# Threshold HF pressure for fluorinating an oxide in the presence of water

**The statement.** For a metal M of valence $z$, the fluorination

$$\mathrm{MO}_{z/2}(\mathrm s)+z\,\mathrm{HF}(\mathrm g)=\mathrm{MF}_z(\mathrm s)+\tfrac z2\,\mathrm{H_2O}(\mathrm g)\tag{1}$$

of a pure oxide to a pure fluoride is favourable when the HF partial pressure $p_F$ exceeds a threshold $p^*$ given by

$$\frac{p^*}{p^\circ}=\left(\frac{p_W}{p^\circ}\right)^{1/2}\exp\!\left(\frac{\Delta G^\circ}{zRT}\right).\tag{2}$$

Here $p_W$ is the water partial pressure, $p^\circ$ the standard pressure, $\Delta G^\circ$ the standard Gibbs energy of reaction (1), $R$ the gas constant and $T$ the temperature.

**The question.** A batch furnace at 300 °C holds an oxide with the stoichiometry of Sc₂O₃, HF at 10 Pa and accumulated water at 100 Pa. One condition is changed at a time. In which direction, and by how much, do the threshold and the amount of fluoride respond?

## At "favourable": the missing step

The premises are a uniform temperature, an ideal gas mixture with HF as single molecules, and two pure solids whose molar Gibbs energies depend on neither pressure nor layer thickness. Reaction (1) is the sole reaction of the model. "Favourable" means that its reaction Gibbs energy $\Delta G$ is negative.

Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, and each solid keeps its standard value. Products minus reactants gives

$$\Delta G=\Delta G^\circ+\frac z2RT\ln\frac{p_W}{p^\circ}-zRT\ln\frac{p_F}{p^\circ}.\tag{3}$$

This falls as $p_F$ rises. Setting it to zero and dividing by $zRT$ gives (2). With a characteristic pressure $\kappa$ and a pressure ratio $s$, the result becomes

$$\kappa=p^\circ\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right),\qquad p^*=\sqrt{\kappa\,p_W},\qquad s=\frac{p_F}{p^*},\qquad \Delta G=-zRT\ln s.\tag{4}$$

For $s>1$ the oxide tends to become fluoride. For $s<1$ any fluoride present tends to be hydrolysed to oxide.

## At $\Delta G^\circ$: two conventions

The Gibbs energy is counted per mole of metal. Writing the reaction as Sc₂O₃ + 6 HF = 2 ScF₃ + 3 H₂O doubles both the Gibbs energy and the number of HF molecules. Their quotient, which is what enters (2), stays the same.

The standard pressure is $p^\circ$ = 100000 Pa. Reaction (1) changes the amount of gas by $-z/2$ moles, so a standard pressure $q$ times larger adds $-\tfrac z2RT\ln q$ to $\Delta G^\circ$. This divides the exponential in $\kappa$ by $q$ while the prefactor is multiplied by $q$. Hence $\kappa$ and $p^*$ are independent of the choice.

## At "Sc₂O₃": the reference state

The model oxide has $z=3$, an assumed reaction enthalpy $\Delta H^\circ$ = −200 kJ/mol and an assumed reaction entropy $\Delta S^\circ$ = −180 J/(mol K), both independent of temperature. All results below belong to this model and are not data for scandium oxide.

At $T$ = 573.15 K, $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ is −96.8 kJ/mol and $\kappa$ is 0.131 Pa. The threshold is 3.62 Pa, so that $s$ = 2.76 and $\Delta G$ = −14.5 kJ/mol. Fluorination is favourable in this state, from which the changes below start.

## At the exponent 1/2: the water pressure is quadrupled

*Reasoning.* Water is a product, so the threshold rises. Each oxygen atom leaves the solid in one water molecule, whose two hydrogen atoms come from two HF molecules. This ratio of two to one contains no reference to the metal, and so the water exponent is 1/2 for every valence. Four times the water must be balanced by twice the HF.

*Calculation.* Equation (4) gives $p^*$ = 7.23 Pa and $s$ = 1.38, so fluorination remains favourable. The ratio $s$ reaches 1 at the water pressure

$$p_{W,c}=\frac{p_F^2}{\kappa},\tag{5}$$

which is 764 Pa. Doubling the HF pressure quadruples the water pressure that can be tolerated.

## At $T$: the furnace is 50 K hotter

*Reasoning.* Both partial pressures are held fixed. The model reaction is exothermic, so heating favours the oxide and raises the threshold. Inserting $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ in (2) and differentiating gives

$$\frac{\partial\ln p^*}{\partial T}=-\frac{\Delta H^\circ}{zRT^2}.$$

The enthalpy per HF molecule thus sets the size of the effect. The slope is 0.0244 K⁻¹ at the start and decreases on heating, so the threshold grows by a factor smaller than the 3.39 obtained with a constant slope.

*Calculation.* Integration from $T$ to the new temperature $T_2$ gives

$$\frac{p^*(T_2)}{p^*(T)}=\exp\!\left[-\frac{\Delta H^\circ}{zR}\left(\frac1T-\frac1{T_2}\right)\right].$$

The factor is 3.07, the threshold becomes 11.1 Pa, and $s$ = 0.900. The reaction has changed direction. By (3), $\Delta G$ passes through zero at

$$T_c=\frac{\Delta H^\circ}{\Delta S^\circ+zR\ln\!\left(p_F/\sqrt{p_Wp^\circ}\right)},$$

which is 345 °C.

## At "partial pressure": the mixture is diluted

*Reasoning.* An inert gas added at fixed volume and temperature changes neither $p_F$ nor $p_W$, and so leaves $s$ unchanged. Dilution at fixed total pressure, or pumping at fixed composition, multiplies both partial pressures by a factor $\lambda<1$. Reaction (1) turns two gas molecules into one, so this change favours the oxide. The threshold falls as $\sqrt\lambda$ while the HF pressure falls as $\lambda$, giving $s\to s\sqrt\lambda$.

*Calculation.* For $\lambda$ = 0.1 the threshold drops to 1.14 Pa, but the HF pressure drops to 1 Pa, and $s$ = 0.874. The direction reverses at $\lambda=1/s^2$, with $s$ taken in the reference state, that is at 0.131. The ratio of HF to water therefore does not by itself fix the direction: pumping down can make hydrolysis favourable at unchanged composition.

The line of fixed composition, $p_F/p_W$ = 0.100, is twice as steep as the threshold on logarithmic axes of HF pressure against water pressure, and at 300 °C it passes below the threshold, into hydrolysis, when pumping lowers $p_W$ to 13.1 Pa. The reference state lies where this line meets the horizontal line $p_F$ = 10 Pa. From there the reaction is also reversed by adding water beyond $p_{W,c}$ = 764 Pa, or by heating by 50 K, which lifts the threshold just above that point.

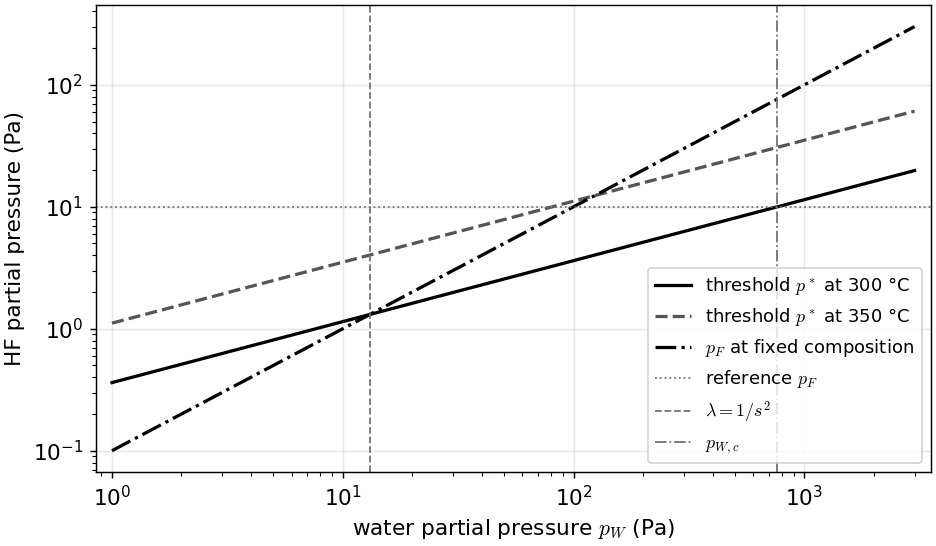

## At $z$: the valence goes from 3 to 4

*Reasoning.* The answer depends on what is held fixed. If the Gibbs energy per HF molecule, $\Delta G^\circ/z$, is kept, the threshold does not move. If the negative Gibbs energy per metal atom is kept, it is shared among four HF molecules instead of three. Each gains less, and the threshold rises by the factor $\exp(-\Delta G^\circ/12RT)$, since $\tfrac14-\tfrac13=-\tfrac1{12}$.

*Calculation.* In the second case the factor is 5.44, giving $p^*$ = 19.7 Pa and $s$ = 0.508. In both cases the water exponent remains 1/2.

That exponent is the number of water molecules formed per HF molecule consumed. If hydrogen reduces the metal from valence $z$ to $y$, the balanced reaction is

$$\mathrm{MO}_{z/2}+y\,\mathrm{HF}+\tfrac{z-y}{2}\,\mathrm{H_2}=\mathrm{MF}_y+\tfrac z2\,\mathrm{H_2O}.$$

The steps that led to (3) then give $p^*\propto p_W^{\,z/2y}$ at fixed hydrogen pressure. For $z=4$ and $y=3$ the exponent is 2/3.

## At "pure solids": the fluoride activity is halved

*Reasoning.* Let the fluoride and the oxide have activities $a_f$ and $a_o$, each equal to 1 for the pure solid. Lowering $a_f$ stabilises the product and lowers the threshold. The gain of $RT\ln2$ is shared among three HF molecules, so the effect is weaker than that of halving the water pressure, where the same gain is shared between two.

*Calculation.* Equation (3) acquires the term $RT\ln(a_f/a_o)$, which multiplies $p^*$ by $(a_f/a_o)^{1/z}$. For $a_f=1/2$ and $a_o=1$ the factor is 0.794, against 0.707 for halved water, and the threshold becomes 2.87 Pa. Unlike the water exponent, the activity exponent depends on the valence.

## At "batch furnace": the reaction makes its own water

Let the furnace be sealed, rigid and isothermal, with an initial HF pressure $D$ and an initial water pressure $w$. The oxide is in excess and accessible, the walls take up no gas, and the reaction runs to equilibrium. When the HF pressure has fallen by $x$,

$$p_F=D-x,\qquad p_W=w+\tfrac x2 .$$

The sum $\Pi=p_F+2p_W=D+2w$ is constant, which expresses the conservation of hydrogen. If the charge starts above its threshold, $D>\sqrt{\kappa w}$, the HF pressure falls and the threshold rises until they meet at a pressure $p_e$ with $p_e^2=\kappa(\Pi-p_e)/2$. The positive root is

$$p_e=\frac{\sqrt{\kappa^2+8\kappa\Pi}-\kappa}{4},\qquad x=D-p_e.\tag{6}$$

A gas volume $V$ supplies $xV/RT$ moles of HF, which convert $xV/zRT$ moles of metal. On an area $A$ of oxide with volume $v$ per mole of metal, the converted thickness is

$$d=\frac{v\,V\,x}{zRT\,A}.\tag{7}$$

Take $V$ = 0.2 m³, $A$ = 5 m² and an assumed $v$ = 18 cm³/mol. The reference state, $D$ = 10 Pa and $w$ = 100 Pa, gives $p_e$ = 3.67 Pa, $x$ = 6.33 Pa and $d$ = 0.319 nm.

### The furnace starts dry

*Reasoning.* With $w=0$ the threshold starts at zero, so more HF reacts. Some HF is still left over, because the reaction produces water. That water stays below $D/2$, so $p_e<\sqrt{\kappa D/2}$, and $x$ lies between 9.19 Pa and the full charge.

*Calculation.* Equations (6) and (7) give $p_e$ = 0.777 Pa, $x$ = 9.22 Pa and $d$ = 0.465 nm. This is 1.46 times the reference thickness.

### The HF charge is doubled

*Reasoning.* In the reference state the initial water far exceeds the water produced, so the leftover HF pressure changes little and nearly all the added HF reacts. With the charge $2D$ the final water stays below $w+D$. Hence $x>2D-\sqrt{\kappa(w+D)}$, which is 16.2 Pa, and the thickness more than doubles.

*Calculation.* The leftover pressure is 3.76 Pa, $x$ = 16.2 Pa and $d$ = 0.818 nm. This is 2.57 times the reference thickness.

## At "accumulated": water is carried from cycle to cycle

Each etch cycle now begins with the same charge $D$ = 10 Pa. The ligand-exchange step is taken to remove all the fluoride without making or consuming water, so that $d$ is the etch per cycle. The purge removes all the HF, but a fraction $f<1$ of the final water pressure reappears at the start of the next cycle. The change is from $f=0$, where every cycle is the dry case above, to $f>0$.

*Reasoning.* In the steady state the water removed equals the water made, $(1-f)\,p_W=x/2$, with $p_W$ the final water pressure. For a given $x$, this pressure is $1/(1-f)$ times that of the dry case. The leftover HF pressure therefore rises and the etch per cycle falls. Because $x$ itself falls, the leftover pressure rises by less than the factor $1/\sqrt{1-f}$.

*Calculation.* The equilibrium condition becomes

$$(D-x)^2=\frac{\kappa}{1-f}\,\frac x2 .\tag{8}$$

Its solution is (6) with $\Pi=D$ and with $\kappa/(1-f)$ in place of $\kappa$. Each steady cycle starts with the water pressure $w=fx/[2(1-f)]$. The table uses two assumed values of $f$.

| $f$ | $w$ (Pa) | $p_e$ (Pa) | Rise of $p_e$ (factor) | Bound $1/\sqrt{1-f}$ | $d$ (nm) |
|---|---|---|---|---|---|
| 0 | 0 | 0.777 | 1 | 1 | 0.465 |
| 0.9 | 34.9 | 2.25 | 2.90 | 3.16 | 0.390 |
| 0.99 | 225 | 5.45 | 7.02 | 10 | 0.229 |

A furnace that starts dry approaches this steady state. One cycle maps $w$ to $f(\Pi-p_e)/2$, with $p_e$ from (6) and $\Pi=D+2w$. The slope of this map is $4fp_e/(4p_e+\kappa)$, which lies between 0 and $f$. The distance from the steady value thus shrinks in every cycle without changing sign.

As $f\to1$, equation (8) gives $x\simeq2(1-f)D^2/\kappa$, so the etch per cycle vanishes in proportion to the fraction of water removed. The starting water pressure tends to $D^2/\kappa$ = 764 Pa, the value (5) at which the fresh HF charge stands at its threshold.